## First integral and constant width of a diffusing-oxidant reaction front

### Premises and conventions

Let $x$ be depth in the original silicon, increasing away from the gas. The number density of dissolved O$_2$ is $C(x,t)$, and that of silicon atoms not yet oxidised, called sites, is $S(x,t)$. Both are averages over planes parallel to the surface and are treated as continuous functions. The premises are:

1. Sites are immobile and have the uniform initial density $S_0$.
2. The oxidant diffuses with one constant coefficient $D$, defined in the coordinate $x$, in reacted and unreacted material alike.
3. Oxidation follows Si + O$_2$ → SiO$_2$, so each event removes one molecule and one site. Its rate per volume is $kCS$ with constant $k$.

The two balances are therefore

$$
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}-kCS,\qquad
\frac{\partial S}{\partial t}=-kCS. \tag{1}
$$

### The flux balance of a steady front

Consider a front that moves towards larger $x$ at constant speed $v>0$. Both densities then depend on $\xi=x-vt$ alone. With a prime for $d/d\xi$, the time derivative becomes $-v\,d/d\xi$, and (1) becomes

$$
DC''+vC'-kCS=0,\qquad vS'=kCS. \tag{2}
$$

Replacing $kCS$ in the first equation by $vS'$ makes every term a derivative:

$$
\frac{d}{d\xi}\left(DC'+vC-vS\right)=0 .
$$

Far ahead of the front, as $\xi\to\infty$, the material is untouched: $C\to0$, $C'\to0$ and $S\to S_0$. The constant of integration is thus $-vS_0$, and

$$
DC'=-v\,(S_0-S+C). \tag{3}
$$

The diffusive flux $-DC'$ supplies the sites consumed by the advancing front and also the oxidant stored in the material it has passed.

### The slow front

Define the length, the speed parameter and the scaled variables

$$
\ell=\sqrt{\frac{D}{kS_0}},\qquad
\varepsilon=\frac{v\ell}{D}=\frac{v}{\sqrt{DkS_0}},\qquad
z=\frac{\xi}{\ell},\qquad s=\frac{S}{S_0},\qquad c=\frac{C}{\varepsilon S_0}.
$$

Since $kS_0\ell^2/D=1$, the second equation of (2) and equation (3) become

$$
\frac{ds}{dz}=sc,\qquad \frac{dc}{dz}=-(1-s)-\varepsilon c. \tag{4}
$$

The slow front is the limit $\varepsilon\to0$ at fixed $s>0$. The storage term $\varepsilon c$ drops out, which in the original variables means $C\ll S_0-S$. Equation (3) reduces to

$$
DC'=-v\,(S_0-S). \tag{5}
$$

### The first integral

Where $C>0$ and $S>0$, equation (2) gives $S'>0$. The site density rises monotonically through the front and can replace $\xi$ as the independent variable. Dividing (5) by $S'=kCS/v$ gives

$$
\frac{dC}{dS}=-\frac{v^2}{Dk}\,\frac{S_0-S}{CS}
\quad\Longrightarrow\quad
C\,dC=-\frac{v^2}{Dk}\left(\frac{S_0}{S}-1\right)dS .
$$

Integrate from the untouched state, where $C=0$ and $S=S_0$, to a general point of the front:

$$
\frac{C^2}{2}=\frac{v^2}{Dk}\int_S^{S_0}\left(\frac{S_0}{q}-1\right)dq
=\frac{v^2}{Dk}\left[S_0\ln\frac{S_0}{S}-(S_0-S)\right].
$$

Hence

$$
\boxed{\,C^2=\frac{2v^2}{Dk}\left[S_0\ln\frac{S_0}{S}-S_0+S\right]\,} \tag{6}
$$

and the positive root is taken because $C$ is a density. In scaled form,

$$
c(s)=\sqrt{2\left(\ln\frac1s-1+s\right)}. \tag{7}
$$

The condition for dropping storage can now be made explicit. With $u=1-s$, the expansion $-\ln(1-u)=\sum_{n\ge1}u^n/n$ gives, for $0<u<1$,

$$
\left(\frac{C}{S_0-S}\right)^2=\varepsilon^2\frac{c^2}{u^2}
=2\varepsilon^2\sum_{n=0}^{\infty}\frac{u^n}{n+2}. \tag{8}
$$

All coefficients are positive, so the ratio $C/(S_0-S)$ rises from $\varepsilon$ far ahead of the front to its largest value at the most reacted point considered. It suffices to check the condition there.

### The width

**Decay ahead of the front.** For small $u$, equation (8) gives $c=u+O(u^2)$. The first equation of (4) then reads $du/dz=-(1-u)c=-u+O(u^2)$. Both $u$ and $c$ decay as $e^{-z}$, so

$$
C\propto e^{-\xi/\ell},\qquad \ell=\sqrt{\frac{D}{kS_0}}. \tag{9}
$$

The speed does not appear in $\ell$.

This independence belongs to the slow limit. If storage is kept, setting $S=S_0$ in the first equation of (2) and inserting $C\propto e^{-\lambda\xi}$ gives $D\lambda^2-v\lambda-kS_0=0$. Its positive root is

$$
\lambda\ell=\frac{\varepsilon}{2}+\sqrt{1+\frac{\varepsilon^2}{4}}, \tag{10}
$$

which tends to 1 as $\varepsilon\to0$, with a leading correction $\varepsilon/2$.

**Width of the whole transition.** With $\varepsilon=0$, neither (4) nor (7) contains a parameter. The distance between the planes where one tenth and nine tenths of the sites remain follows from $dz=ds/(sc)$:

$$
W=\ell\int_{1/10}^{9/10}\frac{ds}{s\sqrt{2(\ln(1/s)-1+s)}}. \tag{11}
$$

The integral is a pure number, 3.45. A faster front has a higher oxidant density at each value of $S$, in proportion to $v$, but the same site profile.

### A front that slows down as the oxide grows

Suppose now that the gas holds the surface concentration at a constant value, $C(0,t)=C_*$. The front then slows down, and the assumption of constant $v$ must be replaced. Let $C=0$ and $S=S_0$ for $x>0$ at $t=0$, and define the accumulated exposure

$$
y(x,t)=k\int_0^t C(x,t')\,dt' .
$$

The site equation in (1) integrates to $S=S_0e^{-y}$. Subtracting the two equations in (1) and integrating over time gives

$$
\frac{D}{k}\frac{\partial^2y}{\partial x^2}=S_0-S+C .
$$

Under the same condition as before, $C\ll S_0-S$, the last term is dropped. Division by $S_0$ and use of $\ell^2=D/(kS_0)$ leave

$$
\ell^2\frac{\partial^2y}{\partial x^2}=1-e^{-y}. \tag{12}
$$

Multiply by $\partial y/\partial x$ and integrate from $x=\infty$, where $y$ and its slope vanish. Since $y$ is positive and decays to zero, its slope is negative:

$$
\ell\frac{\partial y}{\partial x}=-g(y),\qquad g(y)=\sqrt{2\,(y-1+e^{-y})}. \tag{13}
$$

This equation contains neither $x$ nor $t$ explicitly. Its decaying solutions are therefore translates of one profile, $y=Y(x-X(t))$, where $X(t)$ is the plane at which $S=S_0/2$. This plane lies inside the material once $kC_*t>\ln2$. With $v(t)=dX/dt$,

$$
C=\frac1k\frac{\partial y}{\partial t}=-\frac{v}{k}\frac{\partial y}{\partial x}=\frac{v(t)}{k\ell}\,g(y). \tag{14}
$$

Squaring (14), with $y=\ln(S_0/S)$ and $1/(k\ell)^2=S_0/(Dk)$, reproduces (6) with the instantaneous speed. The first integral and the width thus hold for the decelerating front as well.

The surface condition fixes the speed. At $x=0$ the exposure is $\tau=kC_*t$, so (14) gives

$$
v(t)=\frac{k\ell C_*}{g(\tau)}. \tag{15}
$$

The consumed silicon, expressed as an equivalent fully reacted depth, follows from (12) and (13):

$$
H(t)=\int_0^\infty\left(1-\frac{S}{S_0}\right)dx
=-\ell^2\left.\frac{\partial y}{\partial x}\right|_{x=0}
=\ell\,g(\tau). \tag{16}
$$

Differentiation gives $dH/dt=v(1-e^{-\tau})$, so the rate of silicon consumption approaches the front speed once the surface sites are used up.

### Numerical illustration: dry oxidation of Si(111)

Take a model of Si(111) in dry O$_2$ at 1000 °C. The assumed parameters are $S_0=$ 5 × 10²² cm$^{-3}$, $D=$ 5 × 10⁻⁹ cm$^2$ s$^{-1}$, $k=$ 2 × 10⁻¹⁶ cm$^3$ s$^{-1}$ and $C_*=$ 5 × 10¹⁶ cm$^{-3}$. Temperature and surface orientation enter through these values, and the results below are those of the model.

Equation (9) gives a decay length $\ell=$ 0.224 nm, and (11) gives a transition width $W=$ 0.771 nm. The front is sub-nanometre by either measure.

Equations (15) and (16) give the speed and the consumed depth at two oxidation times. The oxidant density $C_{1/2}$ at the plane $S=S_0/2$ follows from (6):

$$
C_{1/2}=v\sqrt{\frac{2S_0}{Dk}\left(\ln2-\frac12\right)} .
$$

| Time (s) | $H$ (nm) | $v$ (nm s$^{-1}$) | $C_{1/2}$ (cm$^{-3}$) | $W$ (nm) |
|---:|---:|---:|---:|---:|
| 60 | 7.74 | 0.0646 | 8.98 × 10¹⁴ | 0.771 |
| 600 | 24.5 | 0.0204 | 2.84 × 10¹⁴ | 0.771 |

The slow-front condition is tested at the surface, where (8) places the largest ratio. At the earlier time this ratio is

$$
\frac{C_*}{S_0(1-e^{-\tau})},
$$

with the value 1.00 × 10⁻⁶, and it decreases with time. The condition $C\ll S_0-S$ is therefore met throughout the profile at both times. Between them the speed and the oxidant density within the front fall by the same factor, 3.16, while the width stays at 0.771 nm.

Oxidation time is the variable in the plot of the consumed depth $H$ and the transition width $W$, with $S_0=$ 5 × 10²² cm$^{-3}$, $D=$ 5 × 10⁻⁹ cm$^2$ s$^{-1}$, $k=$ 2 × 10⁻¹⁶ cm$^3$ s$^{-1}$ and $C_*=$ 5 × 10¹⁶ cm$^{-3}$ held fixed. The depth keeps growing while the width stays constant, so $W$ becomes an ever smaller fraction of $H$.

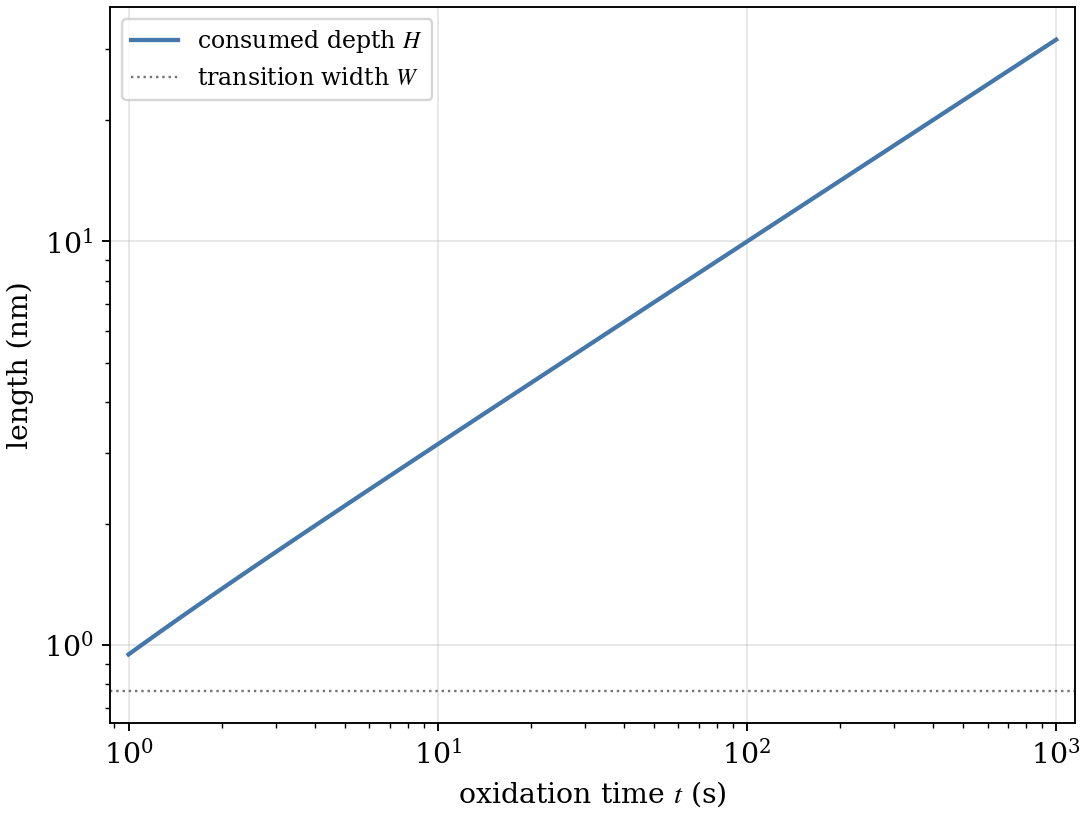

